**Beside "count the photons": a wrong attempt.** This argument reaches a wrong roughness law. Light of photon energy hν enters a resist of absorption coefficient α (intensity ∝ exp(−αz) at depth z, no reflections). Model the blur as an average over a cube of side R at the top of the film. Take the dose there as linear, D(1 + ILS·x), with D the dose at the nominal edge x = 0 and ILS > 0 the image log-slope.

The edge lies where the cube's photon count crosses a fixed threshold. At x = 0 this count is Poisson, with mean and variance N; other noise is excluded. To first order, for shifts small against R, a fluctuation δN moves the edge by −δN/(N·ILS). The roughness L, one standard deviation of edge position, therefore obeys

L² = 1/(N·ILS²). (1)

Take N to be the number of photons entering the cube:

N = N₀ = DR²/hν. (2, wrong)

Then

L²R²D = hν/ILS². (3, wrong)

**Beside (3): the symptom.** The units balance, but α is missing. As α → 0 the resist absorbs nothing and records no image, yet (3) still promises an edge of unchanged roughness.

**Beside (2): the faulty line.** N₀ counts incident photons, including those that pass through without causing any chemistry. Line (1) needs the absorbed count.

**Replacing (2): the mended derivation.** The mean absorbed number per volume at the edge is (αD/hν)exp(−αz). Integrating over the cube gives

N = pN₀, with p = 1 − exp(−αR).

Let arrivals be Poisson and each photon be absorbed independently with probability p. The absorbed count is again Poisson, with variance

p²N₀ + p(1 − p)N₀ = pN₀,

so (1) stands. The first term comes from fluctuating arrivals, the second from the chance of absorption. Keeping the first alone reproduces (3).

For weak absorption, αR ≪ 1, we have p ≈ αR and N = αR³D/hν. Substitution in (1) gives

L²R³D = hν/(α·ILS²). (4)

The prefactor 1 belongs to the cube and to one standard deviation; quoting roughness as 3L makes it 9.

**Beside (4): the trade-off.** At fixed hν, α and ILS the right side is constant, so R, L and D cannot all be lowered together. Halving L at fixed R takes four times the dose. Halving R at fixed L takes eight times the dose, where (3) predicts four.

**Beside the numbers: the size of the error.** Expose 150 nm lines with KrF light at 248 nm, so hν = 5.00 eV. For a model resist and image, assume α = 0.5 µm⁻¹, R = 30 nm, ILS = 15 µm⁻¹ and D = 10 mJ/cm². Then αR = 0.015: of 1.12 × 10⁵ photons entering the cube, 1690 are absorbed.

The wrong law gives L = 0.199 nm; (4) gives 1.62 nm. Retaining the full p would raise the latter by 0.38%. The slip understates roughness by the factor 1/√(αR) = 8.16.

The plot below shows L against α at fixed R = 30 nm, ILS = 15 µm⁻¹ and D = 10 mJ/cm². For αR ≪ 1 the result with the full p follows (4) and grows as 1/√α when absorption weakens, while the wrong law stays at 0.199 nm. The full result approaches (3) only for α well above 1/R = 33.3 µm⁻¹, where the cube absorbs nearly every photon that enters it and (4) no longer applies.

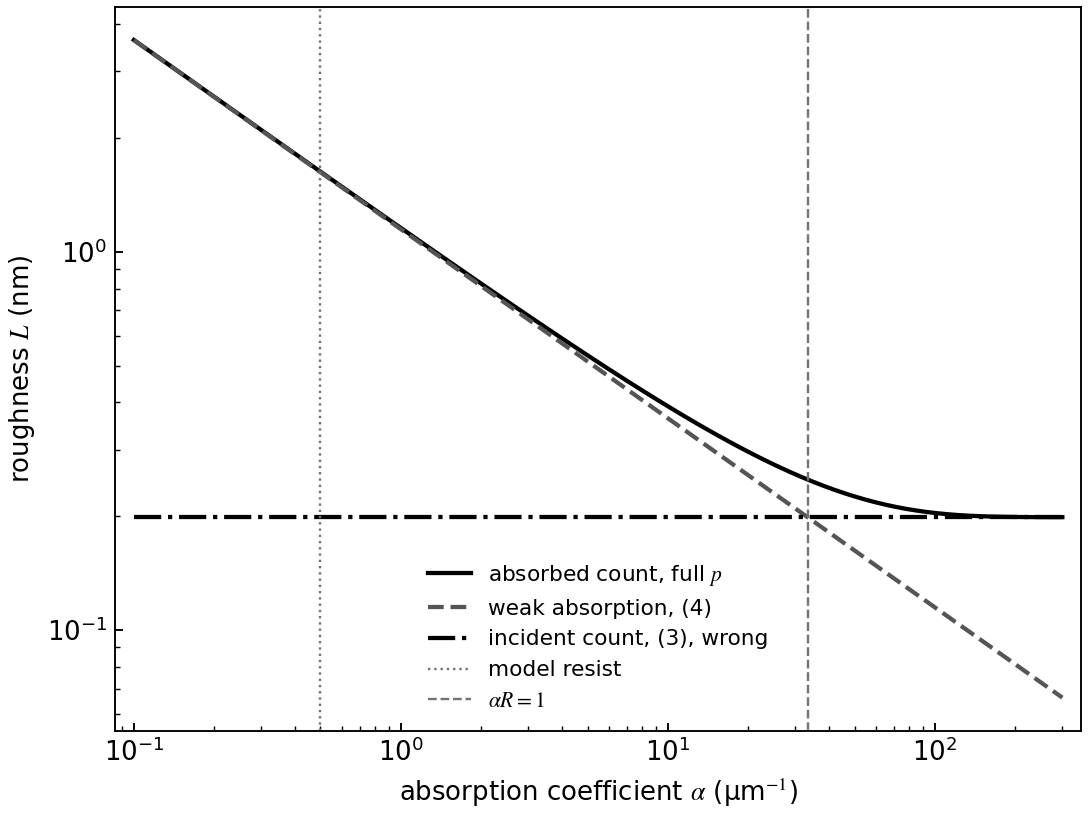

It understates the dose for a given roughness by 1/(αR) = 66.7. For a target L = 1 nm, (3) asks for 0.396 mJ/cm², whereas the model resist needs 26.4 mJ/cm².